# Etch delay from the random opening of a native oxide

## Premises

The model system is a GaN film under a native oxide. Each etch cycle has a modification step and a low-energy ion step. The cycle number $n$ is treated as continuous, and the oxide is intact at $n=0$. The results hold under three premises, with $I$, $v$ and $g$ constant:

1. Opening events occur independently and uniformly, as a Poisson process with rate $I$ per area per cycle.
2. Each opening spreads as a circle whose radius grows by $v$ per cycle.
3. Covered GaN does not etch. Exposed GaN etches straight down by $g$ per cycle, with depth measured from the oxide–GaN interface.

An event on an already open area changes nothing, because its circle stays inside an earlier one. We may therefore count all events, wherever they fall.

## One site, two states

Follow one site, which is either covered or open. If it opens at cycle $T$, its depth is zero before $T$ and $g(n-T)$ afterwards. Let $S(n)$ be the probability that it is still covered. On a surface of equivalent sites, $S$ is also the mean covered fraction.

The mean depth $d$ grows at the rate $g(1-S)$, so

$$d(n)=g\int_0^n[1-S(m)]\,dm=g(n-n_0)+g\int_n^\infty S(m)\,dm, \tag{1}$$

$$n_0=\int_0^\infty S(m)\,dm=\langle T\rangle. \tag{2}$$

If $n_0$ is finite, the last term of (1) tends to zero. The late depth then follows the line $g(n-n_0)$, and **the delay is the mean opening time of a site**.

To find $S$, note that an event at distance $r$ reaches the site $r/v$ cycles later. Each area element $dA$ thus sends a Poisson stream of fronts at rate $I\,dA$, starting at $n=r/v$. Independent rates add, so

$$\frac{dS}{dn}=-I\,A(n)\,S,\qquad S(0)=1, \tag{3}$$

where $A(n)$ is the area within a distance $vn$ of the site.

## Two sites

Spreading needs a neighbour, so the smallest model with both random opening and spreading has two sites. Let each represent an area $a^2$ that opens as a whole, and place them a distance $a$ apart. Each has its own event rate $\lambda=Ia^2$, and an opening crosses to the other site in $\ell=a/v$ cycles.

The area within reach is $a^2$ up to $n=\ell$ and $2a^2$ afterwards. Equation (3) gives

$$S(n)=\begin{cases}e^{-\lambda n}, & n\le\ell,\\ e^{-\lambda(2n-\ell)}, & n>\ell.\end{cases}$$

Integrating the two pieces in (2) gives the two-site delay,

$$n_0^{(2)}=\frac{1-e^{-\lambda\ell}}{\lambda}+\frac{e^{-\lambda\ell}}{2\lambda}=\frac{1-\tfrac12e^{-\lambda\ell}}{\lambda}. \tag{4}$$

From (1), the mean depth is

$$d(n)=\begin{cases}g\left[n-\dfrac{1-e^{-\lambda n}}{\lambda}\right], & n\le\ell,\\ g\left(n-n_0^{(2)}\right)+\dfrac{g}{2\lambda}e^{-\lambda(2n-\ell)}, & n>\ell.\end{cases} \tag{5}$$

The depth starts as $g\lambda n^2/2$ and approaches a delayed line of slope $g$.

## The general statement: an unbounded plane

On a continuous plane the area within reach is a disc, $A=\pi v^2n^2$. Equation (3) now gives

$$S(n)=\exp\left(-\frac{\pi Iv^2n^3}{3}\right)=e^{-(n/\tau)^3},\qquad \tau=\left(\frac{3}{\pi Iv^2}\right)^{1/3}. \tag{6}$$

Substituting $u=(m/\tau)^3$ in (2) yields $(\tau/3)\,\Gamma(1/3)$, that is,

$$\boxed{n_0=\Gamma(4/3)\left(\frac{3}{\pi Iv^2}\right)^{1/3}} \tag{7}$$

The same substitution in (1) gives

$$d(n)=g(n-n_0)+\frac{g\tau}{3}\,\Gamma\!\left(\tfrac13,\frac{n^3}{\tau^3}\right), \tag{8}$$

where $\Gamma(s,x)=\int_x^\infty u^{s-1}e^{-u}\,du$. This depth starts as $gn^4/(4\tau^3)$.

## Numbers

Assume $I$ = 10¹⁰ cm⁻² per cycle, $v$ = 2 nm per cycle and $g$ = 0.3 nm per cycle. For the two sites assume $a$ = 25 nm, chosen to bring the two delays within 5 percent of each other. All results below belong to the model with these assumed parameters.

The two sites have $\lambda$ = 0.0625 per cycle, $\ell$ = 12.5 cycles and a delay of 12.3 cycles. The plane has $\tau$ = 13.4 cycles and a delay of 11.9 cycles.

| $n$ | $S$, two sites | $S$, plane | $d$, two sites (nm) | $d$, plane (nm) | $g(n-n_0)$, plane (nm) |
|---|---|---|---|---|---|
| 5 | 0.732 | 0.949 | 0.212 | 0.0193 | −2.08 |
| 10 | 0.535 | 0.658 | 0.769 | 0.280 | −0.580 |
| 20 | 0.179 | 0.0350 | 2.73 | 2.44 | 2.42 |
| 30 | 0.0514 | 1.23 × 10⁻⁵ | 5.42 | 5.42 | 5.42 |

## What the comparison shows

**The late line has the same form.** Both models give slope $g$ and an intercept at the mean opening time. On the plane, that intercept fixes the product $Iv^2$ and cannot separate $I$ from $v$.

**The onset differs.** The depth starts quadratically for two sites and as the fourth power on the plane. At $n$ = 5 the two-site depth is 10.9 times that of the plane, despite the similar delays.

The mean depth on the plane stays near zero for the first few cycles, while the two-site depth is already rising. The curves show (5) and (8) for $I$ = 10¹⁰ cm⁻² per cycle, $v$ = 2 nm per cycle, $g$ = 0.3 nm per cycle and $a$ = 25 nm. The plane then joins its late line, which starts from zero depth at $n_0$ = 11.9 cycles, and by $n$ = 30 the two models give nearly the same depth.

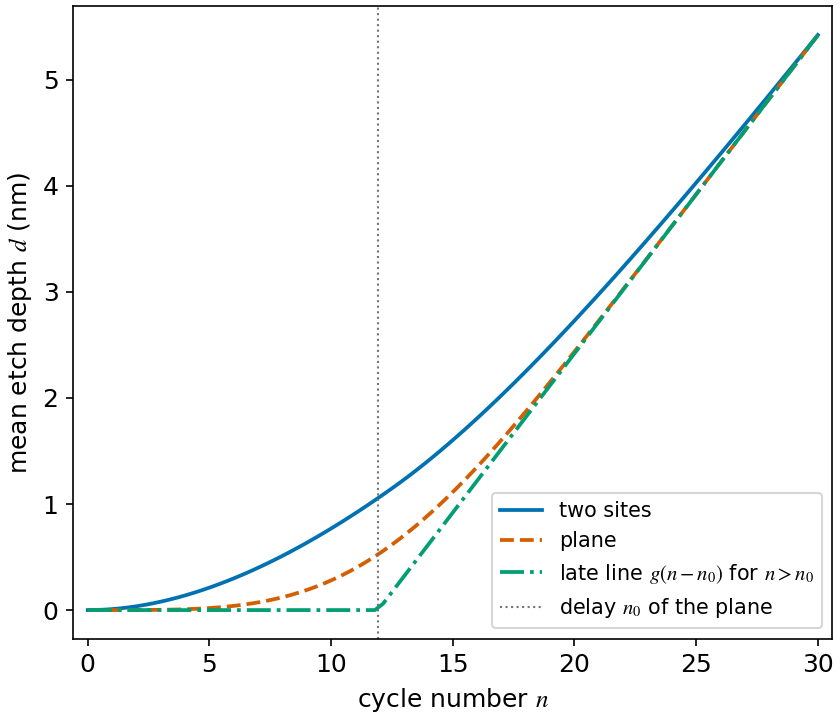

**The response to spreading differs.** By (4), the two-site delay lies between $1/(2\lambda)$ and $1/\lambda$ for any $v$, because the area within reach stops at $2a^2$. On the plane that area keeps growing, and $n_0\propto I^{-1/3}v^{-2/3}$. Doubling $v$ multiplies the delay by 0.858 for the two sites and by $2^{-2/3}$ = 0.630 for the plane.

**The random opening leaves roughness.** Once a site is open, its depth is $g(n-T)$, so the late standard deviation $\sigma$ of the depth is $g$ times that of $T$. On the plane $\langle T^2\rangle=2\int_0^\infty mS(m)\,dm=\tau^2\,\Gamma(5/3)$, hence

$$\sigma=g\tau\sqrt{\Gamma(5/3)-\Gamma(4/3)^2}.$$

Here $\sigma$ = 1.30 nm, against a depth of $gn_0$ = 3.58 nm lost to the delay. Their ratio, 0.363, is independent of $I$, $v$ and $g$.